FIRST-MOMENT LAW FOR THE THRESHOLD SHIFT OF A FLUORINE-TREATED GATE

Fixed negative charge in the barrier under a gate raises the threshold voltage of a gallium nitride transistor. The shift is set by the first moment of the charge profile, with depth measured from the gate metal. The six problems below derive this law and apply it to a Gaussian profile.

Model and conventions

The depth x runs from the gate metal at x = 0 through a barrier layer of thickness t to the channel interface at x = t. The barrier has a uniform permittivity ε. The elementary charge q is positive, and the electric field E(x) is positive when it points from the gate towards the channel. All charge densities are uniform in the plane of the layers.

U(x) is the energy of the conduction-band edge, counted from the Fermi level of the channel. The force on an electron is −qE, so dU/dx = qE. The gate voltage V is measured relative to the channel, which places the Fermi level of the metal at −qV. With a Schottky barrier height qφ_B,

U(0) = q(φ_B − V).

The conduction-band edge steps down by qδ from the barrier to the channel layer. Threshold is defined as the gate voltage at which the band edge on the channel side of the interface meets the channel Fermi level, with the mobile sheet charge set to zero. Hence, at threshold,

U(t⁻) = qδ.

The interface carries a positive polarisation charge σ per area. The polarisation is uniform inside the barrier, so it adds no volume charge there. D_b denotes permittivity times field just below the interface at threshold.

Fluorine is represented by fixed ions of charge −q with density N_F(x), all of them between x = 0 and x = t. The barrier contains no mobile charge. The treatment leaves φ_B, δ, σ, ε, t and D_b unchanged.

Problem 1. The untreated barrier

Find the threshold voltage V₀ of a barrier without volume charge.

Solution. Gauss's law across the interface, with no mobile charge, reads D_b − εE(t⁻) = σ. The field at the bottom of the barrier is therefore

E_t = (D_b − σ)/ε.   (1)

Without volume charge the field has this value throughout the barrier. Integrating dU/dx = qE from 0 to t gives

qδ − q(φ_B − V₀) = q t E_t,

and so

V₀ = φ_B − δ − t(σ − D_b)/ε.   (2)

The polarisation charge lowers the threshold. If t(σ − D_b)/ε exceeds φ_B − δ, then V₀ is negative and the transistor is normally on.

Problem 2. One sheet of fluorine

All fluorine ions now lie in a single plane at depth a, with S ions per area. Find the threshold shift.

Solution. Equation (1) contains quantities at the interface that the treatment leaves unchanged. The field between the sheet and the channel therefore keeps the value E_t at threshold. Let E₁ be the field between the gate and the sheet. Gauss's law across the sheet gives

ε(E_t − E₁) = −qS, so E₁ = E_t + qS/ε.

The integral of the field over the barrier is

a E₁ + (t − a) E_t = t E_t + qSa/ε.

The threshold condition δ − φ_B + V_th = t E_t + qSa/ε then yields

ΔV_th = V_th − V₀ = qSa/ε.   (3)

The shift is positive. The sheet changes the field over the distance a between itself and the gate, and this distance is its lever arm. A sheet at the metal (a = 0) gives no shift. A sheet at the interface (a = t) gives qSt/ε, the largest shift for that number of ions.

Problem 3. An arbitrary profile

The barrier contains a fixed background charge density ρ₀(x), for instance from ionised donors, and the fluorine profile N_F(x). Derive the threshold shift caused by the fluorine.

Solution. The total density is ρ = ρ₀ − qN_F. Integrating ε dE/dx = ρ from x up to the interface gives

E(x) = E_t − (1/ε) ∫ₓᵗ ρ(y) dy.

The threshold condition requires the integral of E(x) from 0 to t. This produces a double integral over the region 0 < x < y < t. Taking the integral over x first, at fixed y, gives a factor y:

∫₀ᵗ dx ∫ₓᵗ ρ(y) dy = ∫₀ᵗ y ρ(y) dy.

Therefore

V_th = φ_B − δ + t E_t − (1/ε) ∫₀ᵗ x ρ(x) dx.   (4)

Equation (4) is linear in ρ. Subtracting its value for N_F = 0 removes every term that the treatment leaves unchanged, including the background ρ₀:

ΔV_th = (q/ε) ∫₀ᵗ x N_F(x) dx.   (5)

This is the first-moment law. It is also the sum of the shifts (3) of thin sheets with N_F(x) dx ions per area at depth x.

Problem 4. Uniform profile, dose and centroid

(a) Evaluate the law for a uniform density N.
(b) Rewrite it in terms of the number of ions per area and their mean depth.
(c) Find the dose that makes a barrier without background charge normally off, if the profile is symmetric about mid-barrier.

Solution. (a) The integral of x from 0 to t is t²/2, so

ΔV_th = qNt²/(2ε).   (6)

(b) Define the dose in the barrier and the centroid by

S = ∫₀ᵗ N_F dx,   X = (1/S) ∫₀ᵗ x N_F dx.

Equation (5) becomes

ΔV_th = qSX/ε.   (7)

Two profiles with equal dose and equal centroid give the same shift, whatever their shapes. Any profile symmetric about mid-barrier has X = t/2, hence

ΔV_th = qSt/(2ε).   (8)

The uniform profile is one such case: S = Nt turns (8) into (6). At fixed density the shift grows as t², and at fixed dose it grows as t.

(c) Normally-off operation requires V₀ + ΔV_th > 0. Inserting (2) and (8) and solving for S gives

S > S_min = 2(σ − D_b)/q − 2ε(φ_B − δ)/(qt).   (9)

The factor 2 in the first term comes from the lever arm: the fluorine acts from depth t/2, whereas the polarisation charge acts from depth t.

Problem 5. Gaussian profile

An implanted profile has peak density N_p at depth d and standard deviation w:

N_F(x) = N_p exp[−(x − d)²/(2w²)] for 0 < x < t, and zero elsewhere.

Find its dose and first moment for any d between 0 and t, and specialise to d = t/2.

Solution. The dose follows from the definition of the error function:

S = √(π/2) w N_p { erf[d/(√2 w)] + erf[(t − d)/(√2 w)] }.   (10)

For the first moment, write x = d + (x − d). The first part contributes dS. For the second part, use

(x − d) N_F = −w² dN_F/dx inside the barrier.

Its integral is w²[N_F(0⁺) − N_F(t⁻)], so

∫₀ᵗ x N_F dx = dS + w² N_p { exp[−d²/(2w²)] − exp[−(t − d)²/(2w²)] }.   (11)

The term in braces accounts for the unequal truncation of the two tails. For d = t/2 the two exponentials are equal and cancel. The dose becomes

S = √(2π) w N_p erf[t/(2√2 w)],   (12)

and the shift is

ΔV_th = qSt/(2ε) = √(π/2) (q N_p w t/ε) erf[t/(2√2 w)].   (13)

When w grows without limit at fixed N_p, S tends to N_p t and (13) passes into the uniform result (6). At fixed dose in the barrier, the shift of the centred Gaussian does not depend on w.

Problem 6. A Gaussian peaked at mid-barrier

A model nitride barrier has thickness t = 20 nm. Its assumed parameters are a relative permittivity of 9, φ_B = 1.0 V, δ = 0.3 V and a polarisation charge σ/q = 8 × 10¹² cm⁻². The model further assumes D_b = 0 and no background charge. The implanted profile has N_p = 1.5 × 10¹⁹ cm⁻³ and w = 4 nm, and it peaks at d = t/2.

(a) Find the threshold before and after the treatment.
(b) Find the smallest peak density that makes the transistor normally off at this w.
(c) Compare the shift with that of a uniform profile of density N_p.
(d) Find the threshold if the peak lies at d = 8 nm instead, with N_p and w unchanged.

Solution. (a) Equation (2) gives the untreated threshold

V₀ = −2.52 V.

By (12) the barrier holds a dose S = 1.49 × 10¹³ cm⁻², with its centroid at 10 nm. Equation (13) then gives

ΔV_th = 2.99 V,
V_th = V₀ + ΔV_th = 0.469 V.

The treated threshold is positive, so the model transistor is normally off.

(b) Equation (9) gives S_min = 1.25 × 10¹³ cm⁻². At fixed w the dose is proportional to the peak density, so the smallest peak density is

N_p S_min/S = 1.26 × 10¹⁹ cm⁻³.

At this value V_th = 0, and any higher peak density makes the threshold positive.

(c) A uniform density equal to N_p would give, by (6), a shift of 6.03 V. The Gaussian gives a fraction 0.495 of it. Both profiles have their centroid at mid-barrier, so this fraction is the ratio of their doses, S/(N_p t).

(d) With the peak nearer to the gate, (10) gives a dose of 1.47 × 10¹³ cm⁻², and (11) divided by this dose gives a centroid at 8.20 nm. Both factors in (7) have decreased. The shift is 2.42 V and the threshold is

V_th = −0.0962 V.

The threshold is now negative, and the model transistor is normally on. A displacement of the peak by 2 nm towards the gate, at unchanged peak density and width, thus suffices to undo normally-off operation in this model.

The plot compares the threshold for the Gaussian peaked at depth d with that for a thin sheet at the same depth, which holds the dose √(2π) w N_p of the Gaussian without truncation. The values N_p = 1.5 × 10¹⁹ cm⁻³, w = 4 nm and t = 20 nm are held fixed, as are the other parameters of the model. The two curves nearly coincide around mid-barrier, but towards the channel the sheet's threshold keeps rising, while that of the Gaussian passes through a maximum and falls as the barrier cuts off more of the profile.

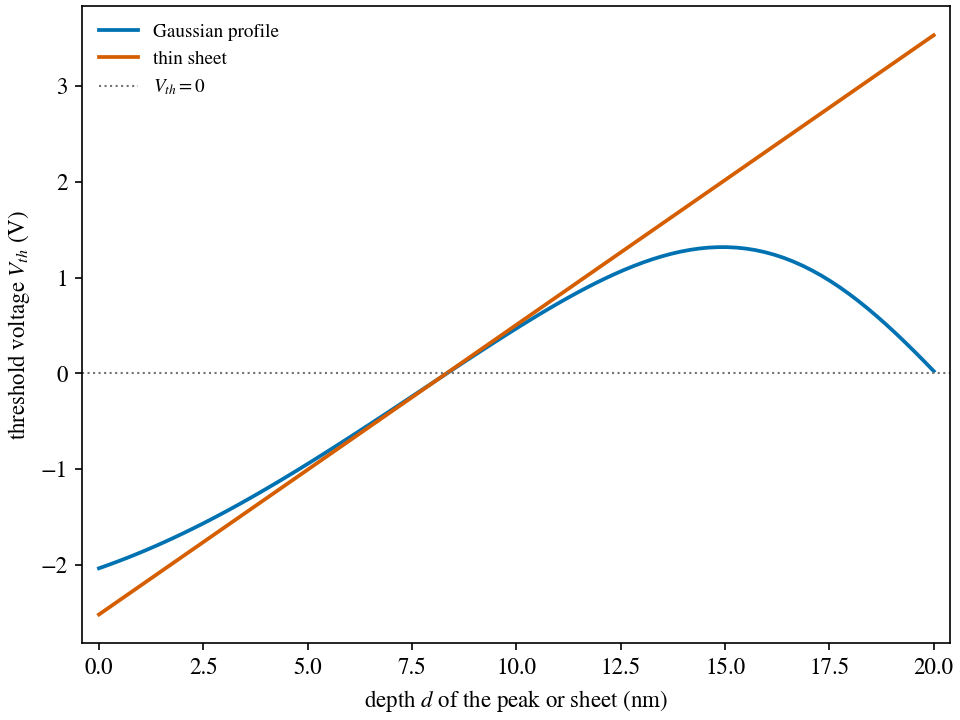

